# Quantum depopulation factor: can I keep the Gaussian kernel when $\hbar\mu$ exceeds $k_BT$?

## Question

I model a Na adatom hopping along one row of sites on Cu(001) as a particle of mass $m=$ 23 amu in the potential $V(q)=V_0\sin^2(\pi q/l)$, with an assumed period $l=$ 0.25 nm and an assumed barrier $V_0=$ 80 meV. The well frequency and the barrier frequency both equal $\mu=(2\pi/l)\sqrt{V_0/2m}$. This gives $\hbar\mu=$ 6.78 meV and a crossover temperature $T_0=\hbar\mu/2\pi k_B=$ 12.5 K. The substrate is a harmonic bath with an assumed friction spectrum $\gamma(\omega)=\gamma_0(\omega/\mu)^4$ and an assumed $\gamma_0=$ 3 × 10¹⁰ s⁻¹. I want the rate at which the atom leaves its cell at $T=2T_0=$ 25.0 K.

For $T>T_0$, turnover theory multiplies the equilibrium rate by the depopulation factor

$$\Upsilon=\exp\left\{\int_{-\infty}^{\infty}dx\,K(x)\ln\left[1-\tilde P(x-i/2)\right]\right\},\qquad K(x)=\frac{a\sin(a/2)}{2\pi\,[\cosh(ax)-\cos(a/2)]},\tag{1}$$

where $a=\hbar\beta\mu$, $\beta=1/k_BT$, and $\tilde P$ is the transform of the energy-transfer kernel. May I insert the Gaussian form $\exp[-\delta(x^2+1/4)]$, with $\delta$ the mean energy loss per traversal in units of $k_BT$? Since (1) contains $\hbar$ through $a$, are the quantum effects not already taken care of?

## Answer

No. The parameter $a$ in $K$ describes transmission through the barrier, while the quantization of the bath enters through $\tilde P$. For your model the Gaussian gives $\Upsilon=$ 0.279, **which is wrong**, and the quantum kernel gives $\Upsilon=$ 0.205. Both numbers, like all those below, belong to the model with its assumed parameters and are not properties of real Na on copper.

### Premises and conventions

- The motion is one-dimensional, and the barrier is high compared with $k_BT$ and $\hbar\mu$; here $\beta V_0=$ 37.1. An atom that passes either barrier top counts as having left the cell, wherever it is later trapped.
- The coupling is weak. The bath is driven by the undamped classical trajectory at the barrier energy, and its shifts of $m$ and $\mu$ are dropped.
- The bath is thermal at the start of each traversal, a traversal being one passage from barrier top to barrier top.
- The energy of the atom is a continuous variable, and successive traversals combine as probabilities.
- The well bottom is treated as harmonic and the barrier top as parabolic.

Measure energy from the barrier top, $\varepsilon=\beta(E-V_0)$, and put $b=2\pi/a=T/T_0>1$. The transmission and reflection probabilities of the parabolic barrier are

$$\mathcal T(\varepsilon)=\frac{1}{1+e^{-b\varepsilon}},\qquad \mathcal R(\varepsilon)=1-\mathcal T(\varepsilon).$$

Let $P(\varepsilon)$ be the probability density for the atom to gain the reduced energy $\varepsilon$ in one traversal, and define $\tilde P(k)=\int P(\varepsilon)e^{ik\varepsilon}d\varepsilon$. Normalization and detailed balance, $P(-\varepsilon)=e^{\varepsilon}P(\varepsilon)$, give $\tilde P(0)=\tilde P(-i)=1$.

Let $N(\varepsilon)$ be the flux per unit energy arriving at the two barriers, scaled so that $N\simeq e^{-\varepsilon}$ deep in the well. The cell is symmetric, so a reflected atom starts the same kind of traversal at either end, and the steady state obeys

$$N(\varepsilon)=\int d\varepsilon'\,P(\varepsilon-\varepsilon')\,\mathcal R(\varepsilon')\,N(\varepsilon').\tag{2}$$

The depopulation factor is the escaping flux divided by its equilibrium value:

$$\Upsilon=\frac{\int\mathcal T N\,d\varepsilon}{\int\mathcal T e^{-\varepsilon}d\varepsilon},\qquad \int\mathcal T e^{-\varepsilon}d\varepsilon=\frac{a/2}{\sin(a/2)}.\tag{3}$$

Each of the two exits carries the equilibrium flux $\mathcal T e^{-\beta E}dE/2\pi\hbar Z$, with the well partition function $Z=1/[2\sinh(a/2)]$. The escape rate is therefore

$$\Gamma=\Upsilon\,\Gamma_{\rm eq},\qquad \Gamma_{\rm eq}=\frac{\mu}{\pi}\,\frac{\sinh(a/2)}{\sin(a/2)}\,e^{-\beta V_0}.\tag{4}$$

At your temperature $a=\pi$, $b=2$, $K(x)=1/(2\cosh\pi x)$ and $\Gamma_{\rm eq}=$ 5.89 × 10⁻⁴ s⁻¹.

### The wrong attempt

**This calculation is wrong: one of its four lines does not hold at $a=\pi$.**

**Line 1, the trajectory.** At the barrier energy, $mv^2/2=V_0\cos^2(\pi q/l)$. The velocity and its Fourier transform are

$$v(t)=\frac{\mu l}{\pi}\operatorname{sech}\mu t,\qquad \tilde v(\omega)=\int v(t)e^{i\omega t}dt=l\operatorname{sech}\frac{\pi\omega}{2\mu}.$$

**Line 2, the mean loss.** With $y=\omega/\mu$ and $\int_0^\infty y^4\operatorname{sech}^2(\pi y/2)\,dy=14/15\pi$, the friction removes the energy

$$\Delta=\frac{m}{\pi}\int_0^\infty\gamma(\omega)\,|\tilde v(\omega)|^2d\omega=\frac{28}{15}\,\frac{\gamma_0}{\mu}\,V_0 .$$

This is 0.435 meV, so $\delta=\beta\Delta=$ 0.202. Ending the spectrum at the Debye frequency of copper, $k_B\Theta_D/\hbar$ with $\Theta_D=$ 343 K (compiled value, listed by Wikipedia), would lower $\Delta$ by 0.24 %; the model keeps the upper limit infinite.

**Line 3, the kernel.** The work done by thermal noise is taken to be Gaussian, with the variance $2k_BT\Delta$ of the classical fluctuation–dissipation theorem:

$$P_G(\varepsilon)=\frac{e^{-(\varepsilon+\delta)^2/4\delta}}{\sqrt{4\pi\delta}},\qquad \tilde P_G(x-i/2)=e^{-\delta(x^2+1/4)}.$$

**Line 4, the integral.** Equation (1) becomes

$$\Upsilon_G=\exp\left\{\int_0^\infty\frac{\ln\left[1-e^{-\delta(x^2+1/4)}\right]}{\cosh\pi x}\,dx\right\}.$$

The **wrong answer** is $\Upsilon_G=$ 0.279, and with it $\Gamma=$ 1.64 × 10⁻⁴ s⁻¹.

The attempt passes two checks. First, $K(x)\to1/[2\pi(x^2+1/4)]$ as $a\to0$, so that (1) turns into the classical Mel'nikov–Meshkov factor. Second, for $0<a<2\pi$ the weight $K$ is positive and has the area

$$\int_{-\infty}^{\infty}K(x)\,dx=1-\frac{a}{2\pi}=1-\frac{T_0}{T}.\tag{5}$$

For small $\delta$ the logarithm in (1) tends to $\ln\delta+\ln(x^2+1/4)$, and hence $\Upsilon_G\propto\delta^{1-T_0/T}$. At $a=\pi$ the remaining integral equals $\ln(2/\pi)$, which gives $\Upsilon_G\simeq(2/\pi)\sqrt\delta$. The correct kernel has the same classical limit and the same exponent, as shown below, so neither check can expose the fault.

### The symptom: more atoms escape than the bath can supply

The mean loss is 0.064 of one quantum $\hbar\mu$, yet Line 3 changes the energy of the atom on every traversal. Counting the quanta turns this mismatch into an inequality that $\Upsilon_G$ violates.

Represent the bath by oscillators of mass $m_j$ and frequency $\omega_j$, each subject to the force $c_jq(t)$. With $\delta_D$ the Dirac function, the friction spectrum is

$$m\gamma(\omega)=\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j^2}\,\delta_D(\omega-\omega_j).$$

In one traversal oscillator $j$ gains the mean energy $c_j^2|\tilde v(\omega_j)|^2/2m_j\omega_j^2$, measured about its shifted equilibrium position. The equation of motion is linear, so this mean is the same in classical and quantum mechanics, and its sum over $j$ is Line 2. Call it $n_j\hbar\omega_j$. In the continuum, sums over $n_j$ become integrals over the density

$$\nu(\omega)=\frac{m\gamma(\omega)|\tilde v(\omega)|^2}{\pi\hbar\omega},\qquad \delta=\int_0^\infty\nu\,u\,d\omega,\qquad u=\beta\hbar\omega.\tag{6}$$

Each $n_j$ is then infinitesimal, and first-order perturbation theory applies mode by mode. A mode takes one quantum from the atom with probability $n_j(\bar n_j+1)$ and gives one with probability $n_j\bar n_j$, where $\bar n=1/(e^u-1)$. The modes are independent and $2\bar n+1=\coth(u/2)$, so the probability that no quantum is exchanged is

$$e^{-W},\qquad W=\int_0^\infty\nu(\omega)\coth\frac u2\,d\omega.\tag{7}$$

For your spectrum at $a=\pi$ we have $u=\pi y$, and

$$\nu\,d\omega=\frac{15\,\delta}{14}\,y^3\operatorname{sech}^2\frac{\pi y}{2}\,dy,\qquad W=\frac{15\,\delta}{14}\int_0^\infty\frac{2y^3\,dy}{\sinh\pi y}=\frac{15}{56}\,\delta.\tag{8}$$

Thus $W=$ 0.0540, and in 94.7 % of all traversals the atom returns to a barrier with its energy unchanged. The kernel has a no-transfer peak $e^{-W}\delta_D(\varepsilon)$.

This peak limits the escaping flux. By detailed balance, (2) reproduces $e^{-\varepsilon}$ when $\mathcal R=1$. Since $\mathcal R\le1$ and $P\ge0$, iterating (2) from that starting point cannot raise the flux at any energy, so the steady state obeys $N\le e^{-\varepsilon}$.

Now split $P$ into the peak and a remainder of weight $\eta=1-e^{-W}$. The remainder obeys detailed balance by itself, so it maps $e^{-\varepsilon}$ onto $\eta e^{-\varepsilon}$. Using $\mathcal RN\le e^{-\varepsilon}$ in its contribution to (2) gives

$$N\le(1-\eta)\,\mathcal RN+\eta\,e^{-\varepsilon}\quad\Longrightarrow\quad \mathcal TN\le\frac{\eta\,e^{-\varepsilon}}{1+\eta\,e^{-b\varepsilon}}.$$

The shift $\varepsilon\to\varepsilon+(\ln\eta)/b$ turns the last expression into $\eta^{1-1/b}\,\mathcal Te^{-\varepsilon}$. Equation (3) then yields a ceiling:

$$\Upsilon\le\Upsilon_{\max}=\left(1-e^{-W}\right)^{1-T_0/T}.\tag{9}$$

For your atom $\Upsilon_{\max}=$ 0.229. The attempt gave 0.279, which is 22 % above the ceiling. It predicts a larger flux than would escape if every traversal with an exchange of quanta restored full equilibrium.

### The faulty line

**Line 3 is the fault.** Lines 1 and 2 fix the mean of the energy transfer, which is independent of $\hbar$, and Line 4 evaluates the kernel it is handed. Line 3 assigns the classical width and shape to the distribution.

For the independent exchanges counted above, the variances add:

$$\sigma^2=\int_0^\infty\nu\,u^2\coth\frac u2\,d\omega.\tag{10}$$

By (6), this reduces to the $2\delta$ of Line 3 when $u\ll1$ for the modes that take up the energy. In your model the mean of $u$, weighted by the energy loss, is 5.13. Equation (10) gives $\sigma^2=15\pi^2\delta/28$, which is 2.64 times the classical variance.

Widening the Gaussian does not repair the line. A Gaussian of mean $-\delta$ and variance $\sigma^2$ has $\tilde P(-i)=\exp(\sigma^2/2-\delta)$, so detailed balance forces $\sigma^2=2\delta$. The shape itself has to change.

### The mended derivation

**The kernel.** Mode $j$ changes $\varepsilon$ by $-u_j$, by $+u_j$ or not at all, with the probabilities given above. The transforms of independent transfers multiply, so their logarithms add:

$$\ln\tilde P(k)=\int_0^\infty d\omega\,\nu\left[(\bar n+1)\left(e^{-iku}-1\right)+\bar n\left(e^{iku}-1\right)\right].$$

On the line $k=x-i/2$ the two oscillating terms acquire the same coefficient, because $(\bar n+1)e^{-u/2}=\bar n\,e^{u/2}=1/[2\sinh(u/2)]$. The replacement for Line 3 is

$$\tilde P(x-i/2)=e^{-w(x)},\qquad w(x)=\int_0^\infty d\omega\,\nu(\omega)\,\frac{\cosh(u/2)-\cos(xu)}{\sinh(u/2)}.\tag{11}$$

For finite $W$, the Riemann–Lebesgue lemma gives $w\to W$ as $|x|\to\infty$. The transform levels off at $e^{-W}$, the weight of the peak, whereas the Gaussian transform falls to zero.

**The integral equation.** Equation (1) remains valid for a transform that levels off, as the solution of (2) shows. Put $f=\mathcal RN$, so that $N=(1+e^{b\varepsilon})f$ and $\mathcal TN=e^{b\varepsilon}f$. Define $F(s)=\int f e^{s\varepsilon}d\varepsilon$ to the right of $\operatorname{Re}s=1$ and continue it analytically. The condition deep in the well gives $F$ a pole of unit residue at $s=1$, and the escaping flux is $F(b)$. The convolution theorem turns (2) into

$$F(s+b)=-\left[1-\tilde P(-is)\right]F(s).$$

The function $F_0(s)=(\pi/b)/\sin[\pi(s-1)/b]$ has the required pole and changes sign under $s\to s+b$. Its value $F_0(b)$ is the denominator of (3). Writing $F=F_0e^{h}$ with $h(1)=0$ therefore gives $\Upsilon=e^{h(b)}$.

The function $h$ must be analytic in the strip $1/2<\operatorname{Re}s<1/2+b$. On the edge $s=1/2+ix$ it must satisfy

$$h(s+b)-h(s)=L(x),\qquad L(x)=\ln\left[1-e^{-w(x)}\right].$$

Since $w(x)\ge w(0)>0$, the function $L$ is real and bounded. The solution is

$$h(s)=\frac{1}{2b}\int_{-\infty}^{\infty}dx\,L(x)\left[\cot\frac{\pi(\frac12+ix-s)}{b}-\cot\frac{\pi(\frac12+ix-1)}{b}\right].$$

The cotangent has period $b$, so the two edges of the strip approach the same pole from opposite sides, and the Sokhotski–Plemelj formula gives the jump $L$. The bracket decays exponentially in $|x|$, so the integral converges when $L$ tends to a constant. Any other $F$ that is bounded at large $|\operatorname{Im}s|$ differs by an entire factor of period $b$ that grows more slowly than $e^{2\pi|\operatorname{Im}s|/b}$. Such a factor is constant, and the residue fixes it to 1.

At $s=b$ the bracket with its prefactor becomes

$$\frac{a}{4\pi}\left[\cot\left(\frac a4+\frac{iax}{2}\right)+\cot\left(\frac a4-\frac{iax}{2}\right)\right]=K(x).$$

The mended result, for $T>T_0$ and under the premises listed, is

$$\boxed{\;\Upsilon_Q=\exp\left\{\frac{a\sin(a/2)}{2\pi}\int_{-\infty}^{\infty}\frac{\ln\left[1-e^{-w(x)}\right]}{\cosh(ax)-\cos(a/2)}\,dx\right\}\;}\tag{12}$$

with $w$ from (11).

**The sign of the error.** For $u>0$ the fraction in (11) obeys

$$\frac{\cosh(u/2)-\cos(xu)}{\sinh(u/2)}=\tanh\frac u4+\frac{2\sin^2(xu/2)}{\sinh(u/2)}<u\left(\frac14+x^2\right).$$

Integration with $\nu$ gives $w(x)<\delta(x^2+1/4)$. Because $K$ is positive, $\Upsilon_Q<\Upsilon_G$ for any friction spectrum with finite $\delta$: the Gaussian overestimates the rate.

**The limits.** The ratio of the two sides of this inequality tends to 1 as $u\to0$. Hence, for $a\to0$ at fixed $\delta$ and fixed spectral shape, $w\to\delta(x^2+1/4)$ and (12) becomes the Mel'nikov–Meshkov factor. At fixed temperature and spectral shape, $w/\delta$ is independent of the coupling strength, and (5) gives for $\delta\to0$

$$\Upsilon_Q\simeq\delta^{\,1-T_0/T}\exp\left\{\int_{-\infty}^{\infty}K(x)\ln\frac{w(x)}{\delta}\,dx\right\}.\tag{13}$$

The slip leaves the exponent intact and changes the prefactor.

### The size of the error for the adatom

At $a=\pi$ the kernel has a closed form. Put $\xi=\pi x$ and define

$$I_n(\xi)=\int_0^\infty\frac{y^n\cos\xi y}{\sinh(\pi y/2)\cosh^2(\pi y/2)}\,dy .$$

Equations (8) and (11) give

$$w=\frac{15\,\delta}{14}\left[\frac14-I_3(\xi)\right].\tag{14}$$

To evaluate $I_1$, split $1/(\sinh\cosh^2)=1/\sinh-\sinh/\cosh^2$ and integrate the second term by parts. The transforms

$$\int_0^\infty\frac{\sin\xi y}{\sinh(\pi y/2)}\,dy=\tanh\xi,\qquad\int_0^\infty\frac{\cos\xi y}{\cosh(\pi y/2)}\,dy=\operatorname{sech}\xi$$

then give, with $S=\operatorname{sech}\xi$,

$$I_1=S^2-\frac2\pi\,S\,(1-\xi\tanh\xi),$$

$$I_3=-\frac{d^2I_1}{d\xi^2}=6S^4-4S^2+\frac2\pi\left[3S-6S^3+\xi\tanh\xi\,(6S^3-S)\right].$$

Inserting (14) in (12) leaves one integral. The table gives the results at $T=2T_0$ for your atom and for two other values of $\delta$, obtained by rescaling $\gamma_0$.

| $\delta$ | $\Upsilon_G$ (wrong) | ceiling (9) | $\Upsilon_Q$ (mended) | $\Upsilon_G/\Upsilon_Q$ |
|---|---|---|---|---|
| 0.01 | 0.0636 | 0.0517 | 0.0461 | 1.38 |
| 0.202 (your atom) | 0.279 | 0.229 | 0.205 | 1.36 |
| 1 | 0.567 | 0.485 | 0.438 | 1.30 |

In each row the mended value lies below the ceiling and the Gaussian value above it. For your atom the escape rate is $\Gamma=$ 1.21 × 10⁻⁴ s⁻¹ in place of 1.64 × 10⁻⁴ s⁻¹, so **the Gaussian kernel makes the rate 36 % too high**.

The mean loss $\delta$ is varied in the plot by rescaling $\gamma_0$, with $T=2T_0$ and $\gamma\propto\omega^4$ held fixed; the vertical line marks your atom at $\delta=$ 0.202. Over the whole range shown, the Gaussian $\Upsilon_G$ lies above the ceiling (9) and the mended $\Upsilon_Q$ below it. The three curves approach 1 together at large $\delta$, while at small $\delta$ they run parallel on the logarithmic axes, each proportional to $\sqrt\delta$.

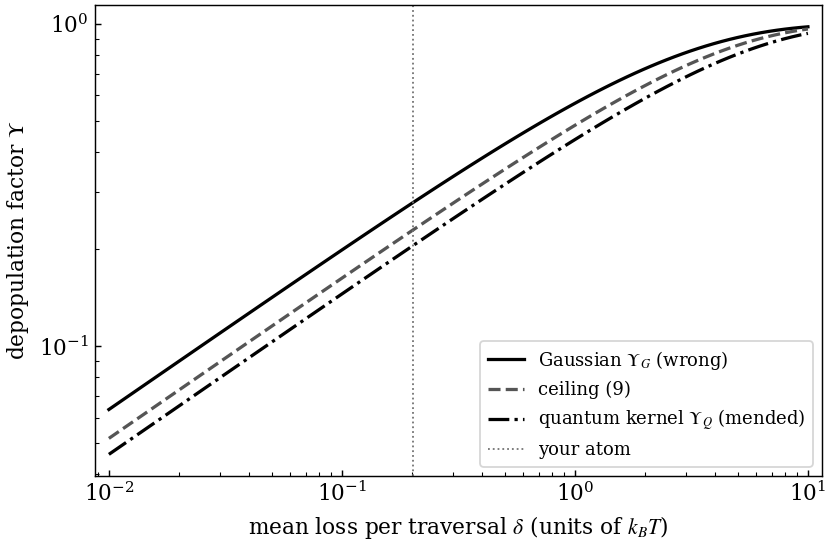

Weaker friction does not remove the error. As $\delta\to0$, equation (13) gives $\Upsilon_Q/\sqrt\delta\to$ 0.462, against $2/\pi=$ 0.637 for the Gaussian, and the ratio tends to 1.38. Both rates scale as $\sqrt{\gamma_0}$ in this limit. A friction strength fitted to a given rate with the Gaussian kernel therefore comes out too small by the square of that ratio, a factor of 1.90.

The size of the error depends on the assumed spectrum. For $\gamma\propto\omega^2$ at the same temperature and the same $\delta$, the same steps give $w=(3\delta/2)(1/2-I_1)$ and $W=3\delta/4$. Then $\Upsilon_Q=$ 0.237, and the Gaussian is 18 % too high. The ceiling rises to 0.375, above the Gaussian value, so satisfying (9) does not establish that a kernel is right.

For frequency-independent friction the net displacement $\tilde v(0)=l$ makes the integrand of (7) grow as $1/\omega^2$ at small $\omega$. Then $W$ diverges, the no-transfer peak has zero weight, and (9) reduces to $\Upsilon\le1$. The integral (11) still converges, because its numerator vanishes as $\omega^2$, so (12) and the inequality $\Upsilon_Q<\Upsilon_G$ hold for that bath as well.